## Model and equilibrium isotherm

**System.** Hydrogen on the dimers of Si(100), in a model with independent dimers.

- Each dimer has two sites. The fractions of bare, singly occupied and full dimers are $d_0$, $d_1$, $d_2$.
- Coverage $\theta$ counts hydrogen atoms per site:

$$d_0+d_1+d_2=1,\qquad \theta=d_2+\tfrac12 d_1 .$$

- Two singly occupied dimers gain energy $\varepsilon>0$ by becoming one full and one bare dimer. Set $x(T)=e^{-\varepsilon/k_BT}$, so $0<x<1$.
- Vibrational factors are taken to cancel in this exchange.

**Weights.** Let $\lambda$ be the activity of hydrogen, with the binding factor of a single atom included. A single atom has two sites to choose from, so

$$d_0:d_1:d_2=1:2\lambda:\lambda^2/x .$$

Eliminating $\lambda$ gives the equilibrium condition

$$d_1^2=4x\,d_0d_2 .$$

**Solution.** Insert $d_2=\theta-d_1/2$ and $d_0=1-\theta-d_1/2$:

$$(1-x)d_1^2+2x\,d_1-4x\theta(1-\theta)=0 .$$

For $0<\theta<1$ the product of the roots is negative. The positive root is

$$d_1=\frac{-x+\sqrt{x^2+4x(1-x)\theta(1-\theta)}}{1-x}
=\frac{4x\theta(1-\theta)}{x+\sqrt{x^2+4x(1-x)\theta(1-\theta)}} .$$

Check: $x\to1$ gives $d_1=2\theta(1-\theta)$, which is random filling.

## Task

Desorption is interrupted in its tail, at $\theta=$ 0.05, by an abrupt quench from $T_q=$ 750 K to $T_c=$ 300 K. Find the dimer populations at $T_c$.

Premises of the model:

- The assumed pairing energy is $\varepsilon=$ 0.3 eV, independent of temperature.
- Up to the quench, hopping between dimers keeps the populations in equilibrium at $T_q$.
- From the quench on, hopping between dimers, adsorption and desorption are all off.

## Wrong attempt (its answer is wrong)

The surface is at $T_c$, so the isotherm is evaluated there:

$$d_1^2=4x(T_c)\,d_0d_2 .$$

With $x(T_c)=$ 9.12 × 10⁻⁶ this yields

- $d_1=$ 0.00131
- $d_2=$ 0.0493

Claimed conclusion: the cold surface has almost all its hydrogen in pairs.

## Symptom

Evaluate the same isotherm at $T_q$, just before the quench: $d_1=$ 0.0344. The attempt therefore demands that $d_1$ fall during or after the quench.

Count the hydrogen transfers this needs. One transfer between dimers changes the occupation of two dimers, so it lowers the number of singly occupied dimers by at most two. The number of transfers per dimer is then at least

$$\frac{d_1(T_q)-d_1(T_c)}{2},$$

which equals 0.0165. The premises allow zero transfers. The attempt contradicts its own setting.

## Faulty line

$$d_1^2=4x(T_c)\,d_0d_2$$

This condition selects the equilibrium composition among all compositions with the same $\theta$. Reaching it from another composition requires transfers between dimers. With hopping frozen, fixed $\theta$ is not the sole constraint: $d_0$, $d_1$ and $d_2$ are each fixed.

## Mended derivation

1. After the quench no dimer gains or loses hydrogen. A hop within a dimer, if it occurs, leaves that dimer's occupation unchanged. Hence

$$d_i(\text{cold})=d_i(\text{at the quench}),\qquad i=0,1,2 .$$

2. At the quench the populations are in equilibrium at $T_q$. The isotherm applies there, with $x_q=x(T_q)=$ 0.00964:

$$d_1=\frac{-x_q+\sqrt{x_q^2+4x_q(1-x_q)\theta(1-\theta)}}{1-x_q},\qquad d_2=\theta-\tfrac12d_1 .$$

3. The cold surface thus has

- $d_1=$ 0.0344
- $d_2=$ 0.0328

4. Check by inversion. The temperature encoded in the populations is

$$T_{\rm pop}=\frac{\varepsilon}{k_B\ln\!\left(4d_0d_2/d_1^2\right)} .$$

The mended values return 750 K, the temperature at which hopping stopped. The thermometer reading $T_c$ does not enter.

## Size of the error

| Fraction | Wrong: isotherm at $T_c$ | Mended: frozen from $T_q$ |
|---|---|---|
| singly occupied, $d_1$ | 0.00131 | 0.0344 |
| full, $d_2$ | 0.0493 | 0.0328 |

- The wrong $d_1$ is too small by a factor of 26.3.
- The wrong $d_2$ is too large by 50.4 %.
- Consequence for the tail: let hydrogen desorb in pairs from full dimers, at a rate proportional to $d_2$. Taking the wrong cold populations for those just before the quench overstates that rate by the same percentage.

These figures belong to the model with the assumed $\varepsilon$.

How does the error depend on the temperature to which the surface is quenched? The plot shows the populations from the isotherm at $T_c$ and those frozen from $T_q=$ 750 K, both against $T_c$, for $\theta=$ 0.05 and $\varepsilon=$ 0.3 eV. The frozen values stay level, while the isotherm values start from them at $T_c=T_q$ and move further away as $T_c$ is lowered.

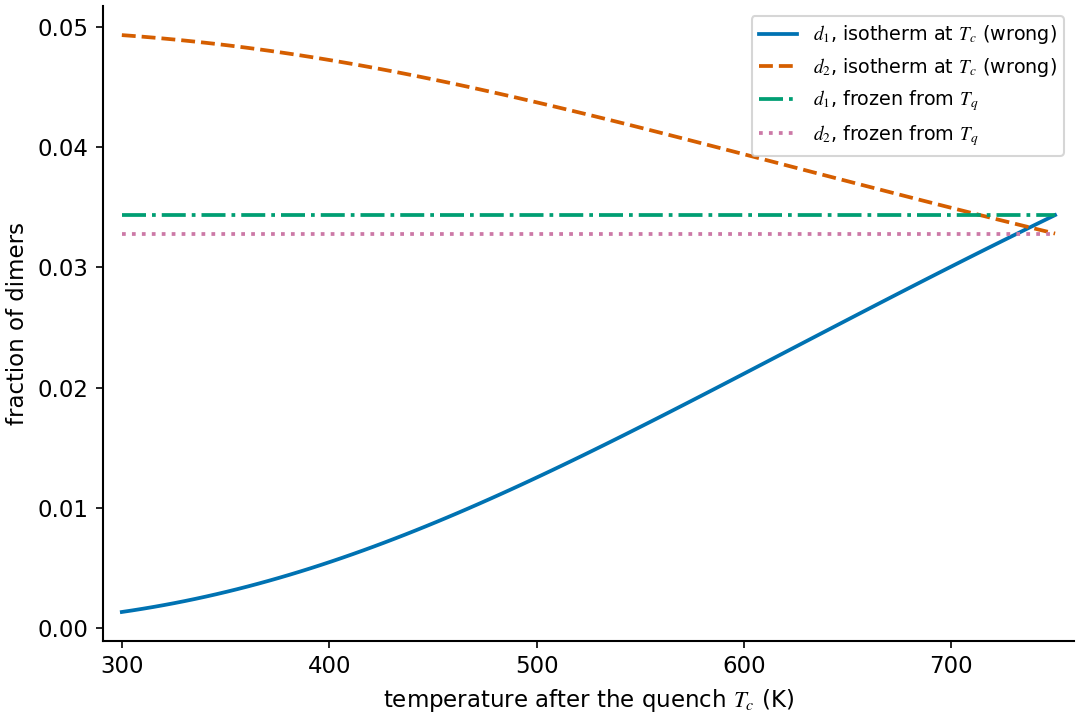

